# Critical field of a uniformly doped drift region in Lambert form

## Question

A reverse-biased one-sided junction has a uniformly doped n-type drift region. Impact ionisation follows the Chynoweth law $\alpha(E)=a\,e^{-b/E}$ with one effective coefficient for both carriers.

(a) Find the field profile and the potential drop.
(b) Show that avalanche breakdown occurs when the integral of $\alpha$ over the depletion region equals one.
(c) Reduce this condition to an equation in $z=b/E_m$, where $E_m$ is the peak field.
(d) Solve it to leading order for large $z$.
(e) Bound the error of the leading-order field.
(f) Find how the critical field depends on doping.
(g) Evaluate the result for a model of a 4H-SiC drift layer rated at 10 kV.

## Premises and conventions

1. The problem is one-dimensional and steady. The junction lies at $x=0$ and the drift region at $x>0$. The depletion width on the heavily doped p side is set to zero.
2. The donors have uniform density $N$ and are fully ionised. The charge density is $qN$ for $0<x<\ell$ and zero for $x>\ell$. The charge of mobile carriers in the depletion region is neglected. The layer is thicker than $\ell$.
3. $E(x)\ge 0$ is the magnitude of the field, which points towards $-x$. The permittivity is $\varepsilon$, and $q>0$ is the elementary charge.
4. Electrons and holes share the local coefficient $\alpha(E)=a\,e^{-b/E}$, with $a,b>0$ independent of $N$, and $\alpha(0)=0$. Impact ionisation is the sole generation process in the depletion region, and recombination there is neglected.
5. An electron current density $J_0>0$ enters at $x=0$. No holes enter at $x=\ell$. Breakdown means that the total current diverges at fixed $J_0$.

## Solution

### (a) Field profile

The $x$ component of the field is $-E$, so Gauss's law gives

$$\frac{dE}{dx}=-\frac{qN}{\varepsilon},\qquad 0<x<\ell .$$

The field vanishes at the depletion edge, $E(\ell)=0$. Integration yields

$$E(x)=\frac{qN}{\varepsilon}(\ell-x),\qquad E_m=E(0)=\frac{qN\ell}{\varepsilon}.$$

The profile is a triangle of height $E_m$ and base $\ell=\varepsilon E_m/(qN)$. The potential drop is its area:

$$V=\int_0^{\ell}E\,dx=\frac{E_m\ell}{2}=\frac{\varepsilon E_m^2}{2qN}. \tag{1}$$

### (b) Breakdown condition

Let $J_n$ and $J_p$ be the magnitudes of the electron and hole current densities. Both conventional currents flow towards $-x$, so the total is $J=J_n+J_p$. Electrons travel towards $+x$ and holes towards $-x$.

Each carrier creates $\alpha$ pairs per unit length of its path. The electron current therefore grows along $+x$ and the hole current grows along $-x$:

$$\frac{dJ_n}{dx}=\alpha(J_n+J_p)=\alpha J,\qquad \frac{dJ_p}{dx}=-\alpha J .$$

The sum of these equations shows that $J$ is independent of $x$. Integration of the first one gives

$$J_n(\ell)-J_n(0)=J\,I,\qquad I=\int_0^{\ell}\alpha\big(E(x)\big)\,dx .$$

Premise 5 sets $J_n(0)=J_0$. It also sets $J_p(\ell)=0$, hence $J_n(\ell)=J$. Therefore

$$J=\frac{J_0}{1-I}. \tag{2}$$

The current diverges as $I$ rises to one, so the breakdown condition is $I=1$.

### (c) Reduction to one variable

On the triangular profile $dx=-(\varepsilon/qN)\,dE$. The limits $x=0$ and $x=\ell$ become $E=E_m$ and $E=0$, which gives

$$I=\frac{\varepsilon a}{qN}\int_0^{E_m}e^{-b/E}\,dE .$$

Substitute $u=b/E$, so that $dE=-b\,du/u^2$. With $z=b/E_m$,

$$I=\Lambda\,G(z),\qquad \Lambda=\frac{\varepsilon ab}{qN},\qquad G(z)=\int_z^\infty\frac{e^{-u}}{u^2}\,du . \tag{3}$$

The parameter $\Lambda$ is dimensionless. The breakdown condition becomes

$$\Lambda\,G(z_*)=1 . \tag{4}$$

The integrand of $G$ is positive, so $G$ decreases strictly with $z$. It diverges as $z\to0^+$, because the integrand behaves as $1/u^2$ there, and it tends to zero as $z\to\infty$. Equation (4) thus has exactly one root $z_*$ for each $\Lambda>0$.

As $\Lambda\to\infty$, $G(z_*)=1/\Lambda\to0$ and hence $z_*\to\infty$. The regime of large $b/E_m$ is therefore the regime of large $\Lambda$.

### (d) Leading order for large $z$

Integrate by parts, with $e^{-u}$ as the factor to be integrated:

$$G(z)=\frac{e^{-z}}{z^2}-2\int_z^\infty\frac{e^{-u}}{u^3}\,du .$$

For $u>z$ we have $1/u^3<1/z^3$, so the subtracted term lies between zero and $2e^{-z}/z^3$. Hence

$$G(z)=\frac{e^{-z}}{z^2}\,\big[1-\delta(z)\big],\qquad 0<\delta(z)<\frac{2}{z}. \tag{5}$$

Since $\delta\to0$ as $z\to\infty$, the leading-order condition drops $\delta$. Call its root $z_L$:

$$z_L^2\,e^{z_L}=\Lambda . \tag{6}$$

Both sides are positive. Take the positive square root and divide by two:

$$\frac{z_L}{2}\,e^{z_L/2}=\frac{\sqrt{\Lambda}}{2}.$$

This has the form $we^w=y$ with $w=z_L/2$ and $y>0$. The function $we^w$ is negative for $w<0$ and rises strictly from zero to infinity for $w\ge0$. There is thus one real solution, the principal Lambert value $w=W_0(y)$. Therefore $z_L=2W_0(\sqrt\Lambda/2)$, and

$$\boxed{E_m\simeq E_L=\frac{b}{2\,W_0\!\left(\dfrac12\sqrt{\dfrac{\varepsilon ab}{qN}}\right)}} \tag{7}$$

### (e) Error of the leading-order field

Define $f(z)=z+2\ln z$. The logarithm of (6) is $f(z_L)=\ln\Lambda$. Inserting (5) into (4) and taking the logarithm gives $f(z_*)=\ln\Lambda+\ln[1-\delta(z_*)]$. Subtraction yields

$$f(z_L)-f(z_*)=-\ln[1-\delta(z_*)]>0 .$$

Since $f'(z)=1+2/z>1$, the difference $z_L-z_*$ is positive and smaller than the left-hand side. For $z_*>2$ the bound on $\delta$ then gives

$$0<z_L-z_*<-\ln\!\left(1-\frac{2}{z_*}\right).$$

Let $E_*=b/z_*$ be the peak field that satisfies the full condition (4). Its ratio to the Lambert field is $E_*/E_L=z_L/z_*$, so

$$1<\frac{E_*}{E_L}<1-\frac{1}{z_*}\ln\!\left(1-\frac{2}{z_*}\right). \tag{8}$$

The upper bound tends to one as $z_*\to\infty$, which proves that (7) is the leading-order field. The lower bound shows that (7) underestimates the critical field of the model.

### (f) Dependence on doping

With $\varepsilon$, $a$ and $b$ fixed, $d\ln\Lambda=-d\ln N$. Differentiate $z_L+2\ln z_L=\ln\Lambda$:

$$(z_L+2)\,d\ln z_L=-d\ln N .$$

Because $E_L=b/z_L$, we have $d\ln E_L=-d\ln z_L$, and

$$\frac{d\ln E_L}{d\ln N}=\frac{1}{z_L+2}. \tag{9}$$

The critical field rises with doping. Its local exponent falls towards zero as $z_L$ grows.

The logarithm of the doping enters through the reciprocal field. Equation (6) gives

$$\frac{b}{E_L}=\ln\frac{\varepsilon ab}{qN}-2\ln\frac{b}{E_L}. \tag{10}$$

Since $(\ln z_L)/z_L\to0$ as $z_L\to\infty$, the last term becomes small relative to the left-hand side. Hence, for $N\to0$ at fixed $a$ and $b$,

$$E_L\sim\frac{b}{\ln\!\big(\varepsilon ab/(qN)\big)} .$$

In this limit the field is inversely proportional to a logarithm that shrinks as $N$ rises. At finite doping $E_L$ is not a linear function of $\ln N$: equation (9) gives the slope $dE_L/d\ln N=b/[z_L(z_L+2)]$, which increases with doping.

For two dopings $N_1<N_2$, subtraction of (10) at $N_2$ from (10) at $N_1$ gives

$$\frac{b}{E_1}-\frac{b}{E_2}=\ln\frac{N_2}{N_1}-2\ln\frac{E_2}{E_1}. \tag{11}$$

The breakdown voltage follows from (1) as $V_L=\varepsilon E_L^2/(2qN)$. Its local exponent is twice (9) minus one:

$$\frac{d\ln V_L}{d\ln N}=\frac{2}{z_L+2}-1=-\frac{z_L}{z_L+2}. \tag{12}$$

The breakdown voltage therefore falls with doping although the critical field rises.

### (g) Numerical illustration

The model layer has $N$ = 10¹⁵ $\mathrm{cm^{-3}}$ and a rating of 10 kV. The following parameters are assumed:

- relative permittivity 10
- ionisation prefactor $a$ = 10⁷ $\mathrm{cm^{-1}}$
- ionisation field $b$ = 2 × 10⁷ V/cm
- layer thickness 130 µm

The results below belong to this model and are not measured properties of 4H-SiC.

**Lambert field.** The dimensionless parameter is $\Lambda$ = 1.11 × 10⁶. The argument of the Lambert function is $\sqrt\Lambda/2$ = 526, and $W_0$ = 4.71. Hence $z_L$ = 9.43, and equation (7) gives

$E_L$ = 2.12 × 10⁶ V/cm.

**Comparison with the full condition.** A numerical root of (4) gives $z_*$ = 9.28. The width and voltage in each column follow from part (a).

| Quantity | Lambert form (7) | Full condition (4) |
|---|---|---|
| Critical field (V/cm) | 2.12 × 10⁶ | 2.16 × 10⁶ |
| Depletion width (µm) | 117 | 119 |
| Breakdown voltage (kV) | 12.4 | 12.8 |

Both depletion widths are smaller than the layer thickness, so the triangular profile is consistent with premise 2. The full condition gives a field 1.6 % above the Lambert field. The bound (8) allows at most 2.6 %.

At the Lambert field the ionisation integral is $I$ = 0.836, which is below one. This agrees with the sign of the error found in part (e).

**Rated voltage.** Equation (1) gives a peak field of 1.90 × 10⁶ V/cm at a potential drop of 10 kV. The ionisation integral (3) is then 0.231, and equation (2) gives a finite multiplication $J/J_0$ = 1.30. Both breakdown voltages in the table exceed the rating.

**Effect of doping.** At the stated doping the local exponent (9) is 0.0875. A tenfold increase in doping lowers $z_L$ to 7.57 and multiplies the Lambert critical field by 1.25. The Lambert breakdown voltage is multiplied by 0.155, in accordance with (1).

The critical field rises with doping under both conditions, and the Lambert curve stays below the full one by a gap that widens towards high doping. The curves show the Lambert form (7) and the numerical root of (4) as functions of $N$, with the relative permittivity 10, $a$ = 10⁷ $\mathrm{cm^{-1}}$ and $b$ = 2 × 10⁷ V/cm held fixed.

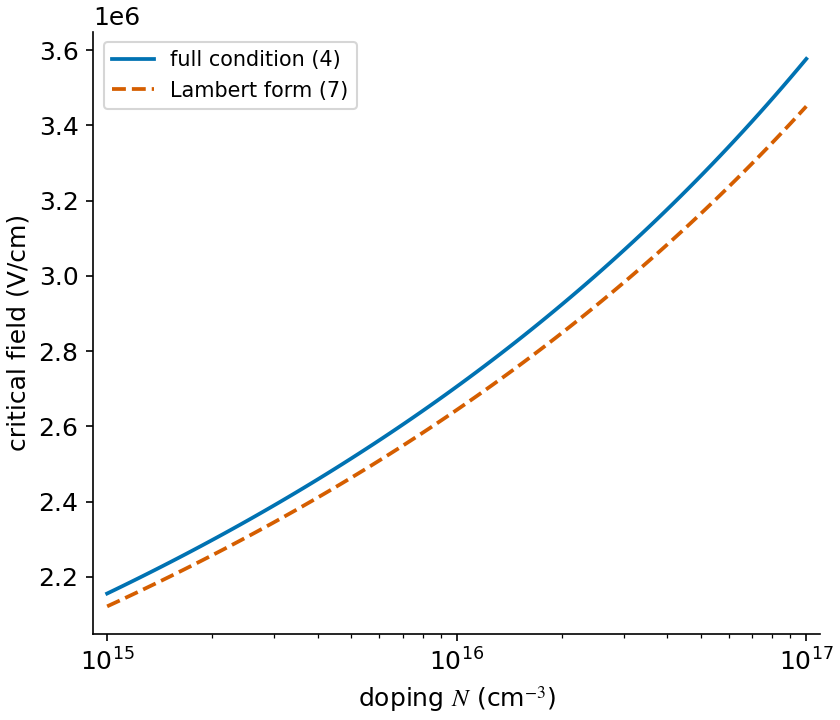

**Final result:** for the model layer, the Lambert form gives a critical field of 2.12 × 10⁶ V/cm and a breakdown voltage of 12.4 kV.